The solid curve does have the deepest minimum, but that makes the steady 0.3 T/m gradient the best choice only if you're free to pick the echo time. If the experiment fixes that time, draw a vertical line there and take the lowest of the three coloured curves.

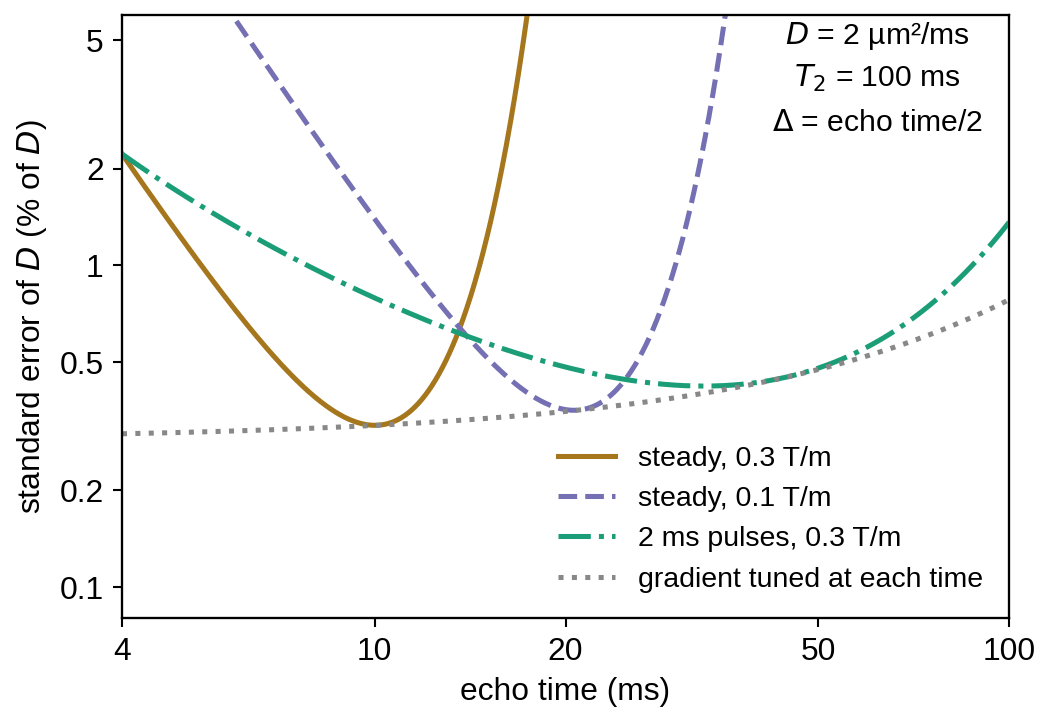

Short echoes favour the solid curve, and the dashed one takes over soon after they cross. Follow the dashed curve to its next crossing with the dash-dotted one: beyond that time, pulses win.

Why does the strong gradient fail so abruptly? These curves are calculated for free diffusion, comparing one echo with the gradient on and one with it off, each with noise of 0.1% of the initial signal. In a steady gradient $G$, diffusion shrinks the echo by $e^{-w}$, with $w\propto G^2T^3$ at echo time $T$. At 20 ms and 0.3 T/m, $w\approx8.6$, leaving about 0.02% of the signal, well under the noise.

The same rule links the two steady minima: a third of the gradient needs $3^{2/3}\approx2.1$ times the echo time for equal $w$. Check that against the axis.

With 2 ms pulses, $w$ grows only about linearly with $T$, hence the broad valley: a good choice when you need long echo times, or several of them at one setting.